# Exact compensation: limits and scaling

With equal donor and acceptor concentrations, $N_d=N_a=N$, the ground state has every donor ionised by giving its electron to an acceptor. Free carriers come from excitations out of that state. Their number depends on three dimensionless groups, and each regime of exact compensation below is a limit of those groups.

## Model and conventions

Lithium-compensated Si:B is modelled with lithium as a single donor, boron as a single acceptor, and no pairing between them. Further premises:

- Each impurity has one discrete level, and the electrostatic potential is uniform.
- Free carriers obey Boltzmann statistics, so $n\ll N_c$ and $p\ll N_v$.
- The donor level is $E_D=E_c-E_d$ and the acceptor level is $E_A=E_v+E_a$. The binding energies $E_d,E_a$ are positive, and $E_g=E_c-E_v$.
- $g_d$ is the number of states of a neutral donor divided by that of an ionised donor. $g_a$ is the same ratio for a neutral and an ionised acceptor.
- $N_c$ and $N_v$ scale as $T^{3/2}$, and the energies do not depend on $T$.

Define

$$n_1=\frac{N_c}{g_d}e^{-E_d/kT},\qquad p_1=\frac{N_v}{g_a}e^{-E_a/kT},\qquad n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}.$$

The ionised concentrations are then $N_D^+=Nn_1/(n+n_1)$ and $N_A^-=Np_1/(p+p_1)$, with $np=n_i^2$.

| Input | Value | Origin |
|---|---|---|
| $N$ | 10¹⁷ cm⁻³ | given |
| $E_g$ | 1.12 eV | compiled value for Si at 300 K, Wing 2021; held fixed at all $T$ by assumption |
| $E_d$, $E_a$ | 0.03 eV, 0.05 eV | assumed |
| $N_c$, $N_v$ at $T_0=$ 300 K | 3 × 10¹⁹ cm⁻³, 2 × 10¹⁹ cm⁻³ | assumed |
| $g_d$, $g_a$ | 2, 4 | assumed |

The numbers that follow are therefore results of the model.

## From neutrality to the central result

Neutrality reads $n+N_A^-=p+N_D^+$. Writing each ionised concentration as $N$ minus the neutral one cancels the two large terms:

$$n\left(1+\frac{N}{n+n_1}\right)=p\left(1+\frac{N}{p+p_1}\right).$$

The left side counts electrons in the conduction band and on donors. The right side counts holes in the valence band and on acceptors. With $p=n_i^2/n$, the left side rises with $n$ and the right side falls, so there is one positive solution.

Let $E_F$ lie many $kT$ below $E_D$ and many $kT$ above $E_A$. Then $n\ll n_1$ and $p\ll p_1$, and the equation becomes $n(1+N/n_1)=p(1+N/p_1)$. Hence

$$\boxed{\,n=n_i\sqrt{\frac{1+N/p_1}{1+N/n_1}}\,}$$

The hole concentration is $p=n_i^2/n$.

## Dimensional analysis

The quantities $n,N,N_c,N_v,kT,E_g,E_d,E_a$ carry two independent dimensions, concentration and energy. They form six ratios, to which $g_d$ and $g_a$ add two pure numbers. One ratio contains $n$, so dimensional analysis alone leaves a function of seven arguments.

Neutrality reduces these to three:

$$a=\frac{N}{n_1},\qquad b=\frac{N}{p_1},\qquad \eta=\frac{n_i}{\sqrt{n_1p_1}}=\sqrt{g_ag_d}\;e^{-(E_g-E_d-E_a)/2kT}.$$

With $u=n/n_i$, the full equation is

$$u\left[1+\frac{a}{1+\eta u\sqrt{a/b}}\right]=\frac1u\left[1+\frac{b}{1+(\eta/u)\sqrt{b/a}}\right].$$

The groups have direct meanings:

- For $n\ll n_1$ the neutral donor concentration is $Nn/n_1$, so $a$ is the number of neutral donors per free electron.
- Likewise, for $p\ll p_1$, $b$ is the number of neutral acceptors per free hole.
- $\eta$ measures how much of the compensation is undone by heat.

Exchanging $a$ with $b$ and $u$ with $1/u$ leaves the equation unchanged. Each electron result therefore has a hole counterpart. If $n_1=p_1$, then $u=1$ solves the full equation for every $N$.

### Leading correction in $\eta$

At $\eta=0$ the solution is $u_0=\sqrt{(1+b)/(1+a)}$, the boxed result. Set $u=u_0(1+\delta)$, $A=a/(1+a)$ and $B=b/(1+b)$. To first order, both brackets lose a term:

$$u(1+a)-\eta a\sqrt{\tfrac ab}\,u^2=\frac{1+b}{u}-\eta b\sqrt{\tfrac ba}\,\frac1{u^2}.$$

Both zeroth-order sides equal $\sqrt{(1+a)(1+b)}$. Collecting the terms linear in $\delta$ and $\eta$ gives

$$\delta=\frac{\eta}{2}\,\frac{A^2-B^2}{\sqrt{AB}}.$$

The conditions behind the expansion are $n/n_1=\eta\sqrt{A/B}\ll1$ and $p/p_1=\eta\sqrt{B/A}\ll1$. At 300 K the model has $\eta=$ 5.20 × 10⁻⁹ and $\delta=$ −7.41 × 10⁻¹⁰.

## Impurity concentration $N$

The model has $n_1>p_1$ at every temperature, because $E_a>E_d$ and $g_aN_c>g_dN_v$. Three regimes follow, each with its first correction from expanding the square root.

| Regime | $n/n_i$ |
|---|---|
| $N\ll p_1$ | $1+\dfrac N2\left(\dfrac1{p_1}-\dfrac1{n_1}\right)$ |
| $p_1\ll N\ll n_1$ | $\sqrt{\dfrac N{p_1}}\left(1+\dfrac{p_1}{2N}-\dfrac N{2n_1}\right)$ |
| $N\gg n_1$ | $\sqrt{\dfrac{n_1}{p_1}}\left(1+\dfrac{p_1-n_1}{2N}\right)$ |

The crossovers lie at $N=p_1$ and $N=n_1$. Adding equal numbers of donors and acceptors thus raises $n$ from $n_i$ to a plateau. The rise comes from the acceptors: they store holes, and neutrality then requires more electrons. Once the donors store electrons too, the rise stops.

The local exponent is

$$\frac{\partial\ln n}{\partial\ln N}=\frac12\left(\frac b{1+b}-\frac a{1+a}\right).$$

Its derivative with respect to $\ln N$ vanishes when $b/(1+b)^2=a/(1+a)^2$. For $a\neq b$ this requires $ab=1$, or $N=\sqrt{n_1p_1}$. The exponent is positive and tends to zero at both ends, so this point is its maximum:

$$\left.\frac{\partial\ln n}{\partial\ln N}\right|_{\max}=\frac12\tanh\left(\frac14\ln\frac{n_1}{p_1}\right)<\frac12.$$

There $n/n_i=(n_1/p_1)^{1/4}$, the geometric mean of the two plateau values. At 140 K the maximum exponent is 0.299.

For small $N$, the condition on $E_F$ can be dropped. Inserting $u=1+\epsilon$ into the full neutrality equation and keeping first order in $N$ gives

$$\frac n{n_i}=1+\frac N2\left(\frac1{p_1+n_i}-\frac1{n_1+n_i}\right),\qquad N\ll p_1+n_i,\;n_1+n_i.$$

## Temperature

Both $n_1$ and $p_1$ rise with $T$. The crossover $N=n_1(T_d)$ is solved by the principal Lambert function $W$, defined by $We^W=z$:

$$T_d=\frac{2E_d}{3k\,W(z_d)},\qquad z_d=\frac{2E_d}{3kT_0}\left(\frac{N_c(T_0)}{g_dN}\right)^{2/3}.$$

To see this, set $y=E_d/kT_d$. The condition becomes $\tfrac23y\,e^{2y/3}=z_d$. Replacing $E_d,N_c,g_d$ by $E_a,N_v,g_a$ gives $T_a$, where $N=p_1$.

The model has $T_d=$ 102 K and $T_a=$ 183 K. Differentiating the logarithm of the crossover condition gives the scaling with concentration:

$$\frac{d\ln T_d}{d\ln N}=\frac1{3/2+E_d/kT_d}.$$

This exponent is 0.204 for $T_d$ and, with acceptor quantities, 0.214 for $T_a$.

### Low temperature: the Fermi level between the impurity levels

For $T\ll T_d$ and $T\ll T_a$, both $a$ and $b$ are large. Substituting $u=\sqrt{n_1/p_1}$ gives

$$n=N_c\sqrt{\frac{g_a}{g_d}}\;\exp\left[-\frac{E_g+E_d-E_a}{2kT}\right].$$

Since $E_F=E_c+kT\ln(n/N_c)$,

$$E_F=\frac{E_D+E_A}2+\frac{kT}2\ln\frac{g_a}{g_d}.$$

The Fermi level reaches the midpoint of the two impurity levels as $T\to0$. At finite $T$ it is displaced by the degeneracy term. The remaining finite-$N$ term in the boxed result adds

$$\frac{kT}2\ln\frac{1+p_1/N}{1+n_1/N}\simeq kT\,\frac{p_1-n_1}{2N}.$$

This last correction vanishes exponentially as $T\to0$, whereas the degeneracy term vanishes linearly.

### High temperature

For $T$ above both crossovers with $N\ll n_1,p_1$, the first row of the concentration table applies. Then $n$ approaches $n_i$, and $E_F$ approaches the intrinsic level $(E_c+E_v)/2+(kT/2)\ln(N_v/N_c)$.

### Activation energy

With $\beta=1/kT$, differentiating the boxed result gives

$$-\frac{\partial\ln n}{\partial\beta}=\frac{E_g}2+\frac{3kT}2+\frac A2\left(E_d+\frac{3kT}2\right)-\frac B2\left(E_a+\frac{3kT}2\right).$$

Apart from the terms in $kT$, the three regimes have these activation energies:

| Regime | Activation energy | Model value |
|---|---|---|
| $a,b\ll1$ | $E_g/2$ | 560 meV |
| $a\ll1\ll b$ | $(E_g-E_a)/2$ | 535 meV |
| $a,b\gg1$ | $(E_g+E_d-E_a)/2$ | 550 meV |

### Numbers across the crossovers

| $T$ (K) | $a=N/n_1$ | $b=N/p_1$ | $n/n_i$ | $E_F-(E_D+E_A)/2$ (meV) |
|---|---|---|---|---|
| 300 | 0.0213 | 0.138 | 1.06 | −13.8 |
| 140 | 0.251 | 3.96 | 1.99 | −4.14 |
| 40 | 825 | 8.19 × 10⁵ | 31.5 | 1.19 |

In turn, the three rows lie above both crossover temperatures $T_d$ and $T_a$, between them, and below both. At 300 K the model gives $n=$ 1.01 × 10¹⁰ cm⁻³ and $p=$ 9.08 × 10⁹ cm⁻³. At 40 K the degeneracy term alone is 1.19 meV.

## Binding energies, degeneracies and band densities

The donor binding energy enters the boxed result through $a$. Define the crossover energy by $a=1$:

$$E_d^*=kT\ln\frac{N_c}{g_dN},\qquad a=e^{(E_d-E_d^*)/kT}.$$

At fixed $b$, the two sides of the crossover are

$$\frac n{n_i\sqrt{1+b}}\simeq\begin{cases}1-\tfrac12e^{(E_d-E_d^*)/kT}, & E_d^*-E_d\gg kT\\[4pt] e^{-(E_d-E_d^*)/2kT}\left[1-\tfrac12e^{-(E_d-E_d^*)/kT}\right], & E_d-E_d^*\gg kT.\end{cases}$$

The second line also needs $n\ll n_1$ and $p\ll p_1$, which bounds $E_d$ from above.

For acceptors, $E_a^*=kT\ln[N_v/(g_aN)]$ and $b=e^{(E_a-E_a^*)/kT}$. At fixed $a$, $n$ is proportional to $\sqrt{1+b}$. Its factor is $1+b/2$ for small $b$ and $\sqrt b\,[1+1/(2b)]$ for large $b$. Deeper donors thus lower $n$, and deeper acceptors raise it.

At 300 K the model has $E_d^*=$ 130 meV and $E_a^*=$ 101 meV. Both assumed binding energies lie below their crossovers.

The degeneracies enter as $a\propto g_d$ and $b\propto g_a$, so the same expansions apply. With the other parameters fixed, the crossovers are $g_d^*=g_d/a$ and $g_a^*=g_a/b$. At 300 K these are 94.0 and 28.9.

The band densities enter as $a\propto1/N_c$ and $b\propto1/N_v$. Large band densities give $n\propto\sqrt{N_cN_v}$. When $a$ and $b$ are both large, $n\propto N_c$ and $N_v$ drops out.

## Band gap

The boxed ratio $n/n_i$ contains no $E_g$. At fixed $T$ and binding energies, a larger gap lowers $n$ as $e^{-E_g/2kT}$, and the correction $\delta$ falls by the same factor.

To find the small-gap crossover, take $N\gg n+n_1$ and $N\gg p+p_1$. Neutrality becomes $n/(n+n_1)=p/(p+p_1)$, so $n/n_1=p/p_1=\eta$. The neutral fraction of both species is

$$\frac{N_D^0}N=\frac{N_A^0}N=\frac\eta{1+\eta}.$$

For $\eta\ll1$ it is $\eta-\eta^2$ to second order. For $\eta\gg1$ it is $1-1/\eta$ to first order. Half of the impurities are neutral at

$$E_g^*=E_d+E_a+kT\ln(g_ag_d).$$

For the assumed impurity parameters at 40 K, this is 87.2 meV. The low-temperature formula for $n$ holds on both sides of this crossover under the stated conditions on $N$, since $n=\eta n_1$ reproduces it for small and large $\eta$ alike.

## How equal must the concentrations be?

Let $N_d=N+\Delta$ and $N_a=N$, with $|\Delta|\ll N$. For $n\ll n_1$ and $p\ll p_1$, neutrality becomes

$$n(1+a)-p(1+b)=\Delta.$$

Write $n=n_0w$, where $n_0$ is the boxed result. Then $p=n_i^2/(n_0w)$, and the equation reduces to $w-1/w=2\Delta/\Delta^*$, with

$$\Delta^*=2n_i\sqrt{(1+a)(1+b)},\qquad n=n_0\exp\left[\operatorname{asinh}\frac\Delta{\Delta^*}\right].$$

The limits are:

- $|\Delta|\ll\Delta^*$: $n\simeq n_0(1+\Delta/\Delta^*)$, the exactly compensated regime.
- $\Delta\gg\Delta^*$: $n\simeq\dfrac{\Delta}{1+a}\left[1+\left(\dfrac{\Delta^*}{2\Delta}\right)^2\right]$, set by surplus donors.
- $-\Delta\gg\Delta^*$: $p\simeq|\Delta|/(1+b)$, set by surplus acceptors.

At 300 K the tolerance is $\Delta^*/N=$ 2.07 × 10⁻⁷. A donor surplus of 0.1 % of $N$ moves $E_F$ up by $kT\operatorname{asinh}(\Delta/\Delta^*)=$ 237 meV. At 140 K, $\Delta^*=$ 0.270 cm⁻³, so one surplus atom in a cubic centimetre exceeds the tolerance.

For $a,b\gg1$, $\Delta^*/N\to2\eta$, which vanishes exponentially as $T\to0$. The order of limits therefore matters. With $\Delta=0$ first, $E_F$ tends to $(E_D+E_A)/2$. With a fixed $\Delta>0$, the low-temperature result is $n\simeq\Delta\,n_1/N$, hence

$$E_F\simeq E_D+kT\ln\frac\Delta{g_dN}\;\longrightarrow\;E_D.$$

A fixed acceptor surplus sends $E_F$ to $E_A$ by the same argument. The midpoint Fermi level belongs to $|\Delta|\ll\Delta^*(T)$.

Exact compensation is compared with a surplus of 0.1 % of $N$ in donors or in acceptors, through the Fermi level as a function of temperature at $N=$ 10¹⁷ cm⁻³ and the model's other parameters. The three curves nearly coincide at the hot end. On cooling, the surplus curves separate towards $E_D$ and $E_A$, while the exactly compensated one stays close to the midpoint.

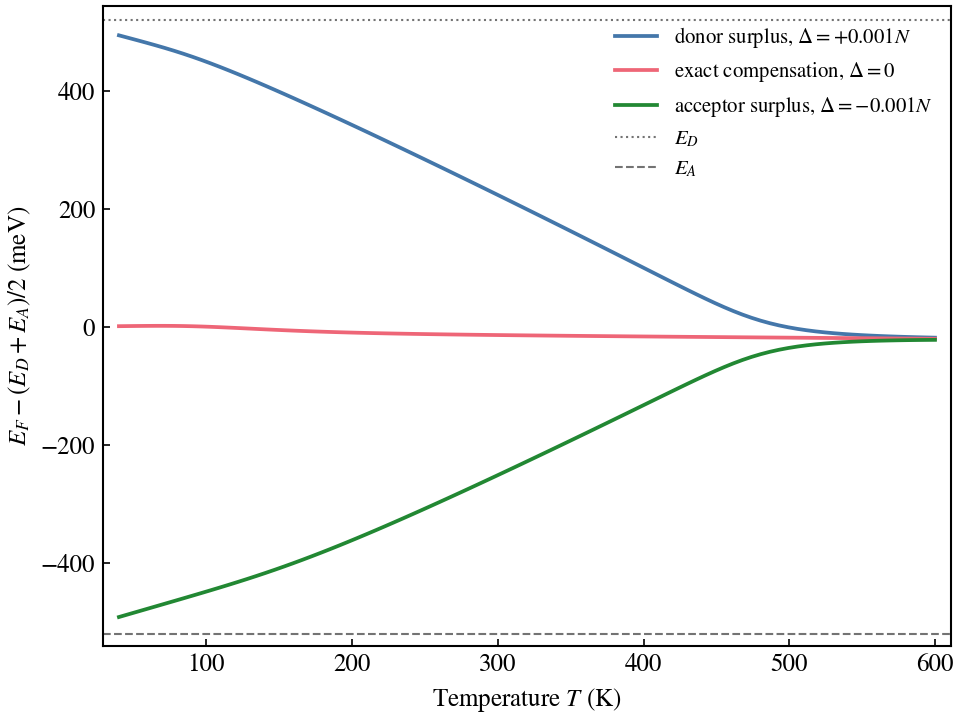

